# Exit from a flickering fcc–hcp site pair: four rates from exit data

## Model and data

A model adatom on the (111) face of an fcc wiring metal, at 100 K, switches between an fcc hollow (site A) and a neighbouring hcp hollow (site B). A fixed defect beside the pair breaks the threefold symmetry of the terrace, so the model has four independent rates:

- $a$ from A to B, and $b$ from B to A;
- $e_A$ and $e_B$ from A and from B to any site outside the pair.

All four are positive and constant in time, the hops are memoryless, and a run ends at the first exit. Let $T_i$ be the mean exit time of runs started in site $i$, and $p_i$ the probability that such a run leaves the pair from A. Exit from B then has probability $1-p_i$.

The following values are made for this exercise and rounded as data are.

| Start | Mean exit time (s) | Fraction leaving from A |
|---|---|---|
| A | $T_A$ = 0.1748 | $p_A$ = 0.501 |
| B | $T_B$ = 0.1603 | $p_B$ = 0.399 |

Each time has the standard uncertainty $u_T$ = 0.0004 s and each fraction $u_p$ = 0.001, rounding included. The four values come from separate sets of runs, so their errors are independent. The task is to find the four rates and their uncertainties.

## Results

**Exit times.** With $D=ae_B+be_A+e_Ae_B$,

$$T_A=\frac{a+b+e_B}{D},\qquad T_B=\frac{a+b+e_A}{D}.$$

**Inversion.** Define

$$\Delta=p_A-p_B,\quad U=(1-p_B)T_A-(1-p_A)T_B,\quad V=p_AT_B-p_BT_A .$$

Then

$$e_A=\frac{\Delta}{U},\qquad e_B=\frac{\Delta}{V},\qquad a=\frac{1-p_A}{U},\qquad b=\frac{p_B}{V}.$$

**Equilibrium-weighted rate.** The combination

$$\bar k=\frac{be_A+ae_B}{a+b}$$

follows from the data without division by $\Delta$, $U$ or $V$:

$$\frac1{\bar k}=\frac{p_BT_A+(1-p_A)T_B}{1-\Delta}.$$

When $a$ and $b$ grow without bound at fixed ratio and fixed exit rates, the exit time becomes exponentially distributed with rate $\bar k$, from either start.

**Values.** The data give $\Delta$ = 0.102, $U$ = 0.0251 s and $V$ = 0.0106 s, and hence, with standard uncertainties,

- $e_A$ = 4.07 ± 0.05 s⁻¹
- $e_B$ = 9.65 ± 0.25 s⁻¹
- $a$ = 19.9 ± 0.3 s⁻¹
- $b$ = 37.8 ± 1.3 s⁻¹
- $\bar k$ = 5.997 ± 0.010 s⁻¹

If the internal hops obey detailed balance at the stated temperature, the site free energies differ by $F_B-F_A=k_BT\ln(b/a)$ = 5.5 ± 0.3 meV. The fcc site is the lower one in this model.

## Proof of the exit times

The first hop from A comes after a mean time $1/(a+e_A)$ and leads to B with probability $a/(a+e_A)$. The same argument holds for B. Therefore

$$(a+e_A)T_A-aT_B=1,\qquad (b+e_B)T_B-bT_A=1 .$$

The determinant of this system is $(a+e_A)(b+e_B)-ab=D>0$, and Cramer's rule gives the stated times.

For the exit site, the first hop from A ends the run from A with probability $e_A/(a+e_A)$. A run in B can leave from A after a return to A. Thus

$$(a+e_A)p_A-ap_B=e_A,\qquad (b+e_B)p_B-bp_A=0,$$

with the solution

$$p_A=\frac{e_A(b+e_B)}{D},\qquad p_B=\frac{be_A}{D},\qquad \Delta=\frac{e_Ae_B}{D}>0 .$$

## Proof of the inversion

Let $g_i$ be the mean total time that a run started in $i$ spends in A. While the adatom is in A, it leaves the pair at the rate $e_A$, so the probability of leaving from A is $p_i=e_Ag_i$. The mean time spent in B is likewise $(1-p_i)/e_B$. The two times add up to the mean exit time:

$$T_i=\frac{p_i}{e_A}+\frac{1-p_i}{e_B},\qquad i=A,B. \tag{1}$$

These are two linear equations for $1/e_A$ and $1/e_B$. Their determinant is $p_A(1-p_B)-p_B(1-p_A)=\Delta$, and their solution is $1/e_A=U/\Delta$ and $1/e_B=V/\Delta$.

The equations for the exit site, solved for the internal rates, read

$$a=\frac{e_A(1-p_A)}{\Delta},\qquad b=\frac{e_Bp_B}{\Delta}. \tag{2}$$

Insertion of $e_A$ and $e_B$ completes the inversion. The solution is unique because $\Delta>0$. Conversely, data with $0<p_B<p_A<1$, $U>0$ and $V>0$ give four positive rates, and these rates return the data. The present data satisfy all of these conditions.

## Proof for the equilibrium-weighted rate

From the solutions above, $1-p_A=ae_B/D$ and $1-\Delta=(ae_B+be_A)/D$. Hence

$$p_BT_A+(1-p_A)T_B=\frac{be_A(a+b+e_B)+ae_B(a+b+e_A)}{D^2}=\frac{(a+b)D}{D^2}=\frac{a+b}{D}.$$

Division by $1-\Delta$ gives $(a+b)/(ae_B+be_A)=1/\bar k$.

This identity holds at any positive rates. The mean exit times themselves differ from $1/\bar k$ by

$$\bar kT_A-1=\frac{ae_B(e_B-e_A)}{(a+b)D},\qquad \bar kT_B-1=-\frac{be_A(e_B-e_A)}{(a+b)D}.$$

For the present data $T_A$ lies 4.8% above $1/\bar k$, and $T_B$ lies 3.9% below it.

For the fast limit, put $a=\lambda\alpha$ and $b=\lambda\beta$ with $\lambda\to\infty$. The probability that a run started in A is still in the pair at time $t$ has the form

$$S_A(t)=c\,e^{-\mu t}+(1-c)\,e^{-\nu t},$$

where $\mu<\nu$ are the decay rates of the pair, with $\mu+\nu=a+b+e_A+e_B$ and $\mu\nu=D$. They are real and distinct, since $(\mu+\nu)^2-4\mu\nu=(a+e_A-b-e_B)^2+4ab>0$.

The larger root satisfies $\nu\ge(\mu+\nu)/2$, so it diverges with $\lambda$, while $\mu=D/\nu$ stays bounded. Therefore $\nu/(a+b)\to1$ and

$$\mu\to\lim_{\lambda\to\infty}\frac{D}{a+b}=\bar k .$$

The initial exit rate is $-S_A'(0)=e_A$, which fixes the weight of the fast term:

$$1-c=\frac{e_A-\mu}{\nu-\mu}\to0 .$$

Thus $S_A(t)\to e^{-\bar kt}$. For a start in B, $e_B$ replaces $e_A$ in the last step and the limit is the same.

## How errors in the data carry through

Errors are propagated to first order. Write $\delta$ for a small change and $G=1/e_A-1/e_B$. Differentiation of (1) gives

$$p_i\,\delta\!\left(\frac1{e_A}\right)+(1-p_i)\,\delta\!\left(\frac1{e_B}\right)=r_i,\qquad r_i=\delta T_i-G\,\delta p_i .$$

Solve this pair and use (2), which also implies $e_A(1-p_B)/\Delta=a+e_A$ and $e_Bp_A/\Delta=b+e_B$. The result is

$$\delta\ln e_A=-(a+e_A)r_A+a\,r_B,\qquad \delta\ln e_B=b\,r_A-(b+e_B)r_B .$$

The errors are independent, so $r_A$ and $r_B$ each have the variance $s^2=u_T^2+G^2u_p^2$, and

$$u(\ln e_A)=s\sqrt{(a+e_A)^2+a^2},\qquad u(\ln e_B)=s\sqrt{b^2+(b+e_B)^2}.$$

For the internal rates, differentiate $\ln a=\ln(1-p_A)-\ln U$ and $\ln b=\ln p_B-\ln V$:

$$\delta\ln a=-(a+e_A)\delta T_A+a\,\delta T_B-\left(\frac1{1-p_A}+\frac{T_B}{U}\right)\delta p_A+\frac{T_A}{U}\,\delta p_B,$$

$$\delta\ln b=b\,\delta T_A-(b+e_B)\delta T_B-\frac{T_B}{V}\,\delta p_A+\left(\frac1{p_B}+\frac{T_A}{V}\right)\delta p_B .$$

The squares of the coefficients, times $u_T^2$ or $u_p^2$, add up to the variance of each logarithm. For $F_B-F_A$, the two lines are subtracted before squaring, because $a$ and $b$ share the same data errors. The temperature is taken as given without error.

For the weighted rate let $q=p_B/(1-\Delta)$. Then $1/\bar k=qT_A+(1-q)T_B$, and the derivatives with respect to $p_A$ and $p_B$ are $q(T_A-T_B)/(1-\Delta)$ and $(1-q)(T_A-T_B)/(1-\Delta)$. Hence

$$u^2\!\left(\frac1{\bar k}\right)=\left[q^2+(1-q)^2\right]\left[u_T^2+\frac{(T_A-T_B)^2u_p^2}{(1-\Delta)^2}\right].$$

## Consequence for faster flickering

The coefficients of $r_A$ and $r_B$ in the separate exit rates grow in proportion to $\lambda$ at large $\lambda$. Those of $1/\bar k$ stay bounded: $q$ and $1-q$ are positive and add up to 1, while $T_A-T_B=(e_B-e_A)/D$ tends to zero and $\Delta$ does too. Fast flickering therefore hides the individual exit rates in the data and leaves their weighted mean accessible.

Take the inferred model, multiply both internal rates by 10, and keep the exit rates and the data uncertainties. The relative uncertainty of $e_B$ rises from 2.6% to 23%, whereas that of $\bar k$ is 0.17%.

The plot below shows the relative uncertainties of $e_A$, $e_B$ and $\bar k$ against the common factor applied to $a$ and $b$, with the exit rates held at $e_A$ = 4.07 s⁻¹ and $e_B$ = 9.65 s⁻¹ and the data uncertainties at $u_T$ = 0.0004 s and $u_p$ = 0.001. The curves for the two separate exit rates climb ever more steeply towards proportional growth, while the one for $\bar k$ stays almost flat.

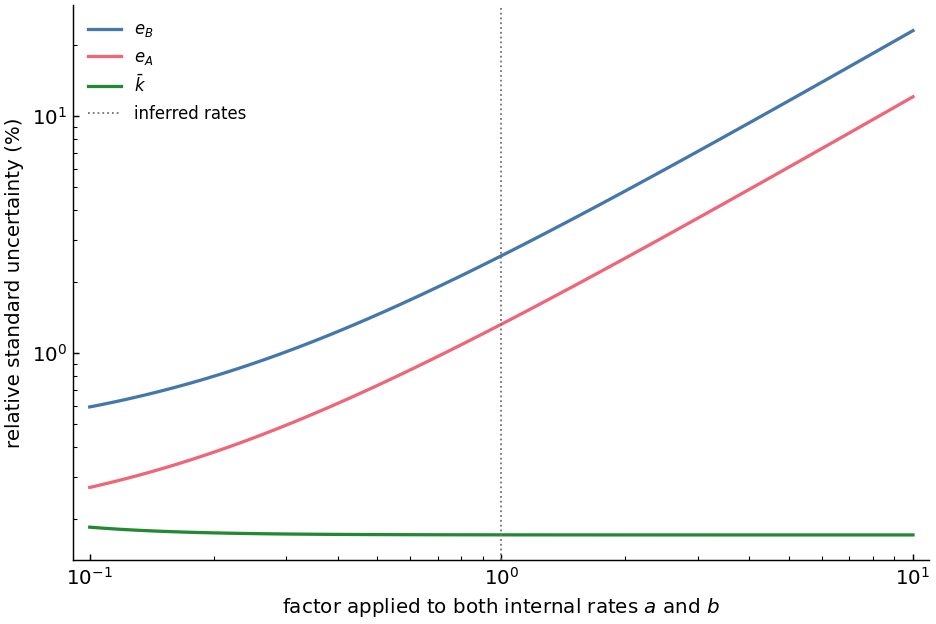

A requirement on the data follows. Since $s\ge u_T$ and $a+e_A>a$, a relative uncertainty $\varepsilon$ of $e_A$ demands

$$u_T<\frac{\varepsilon}{\sqrt2\,a}.$$

For averages over $N$ independent runs, $u_T^2$ is the variance of a single exit time divided by $N$. That variance tends to $1/\bar k^2$ in the fast limit, so the number of runs needed for a fixed $\varepsilon$ grows at least as $\lambda^2$.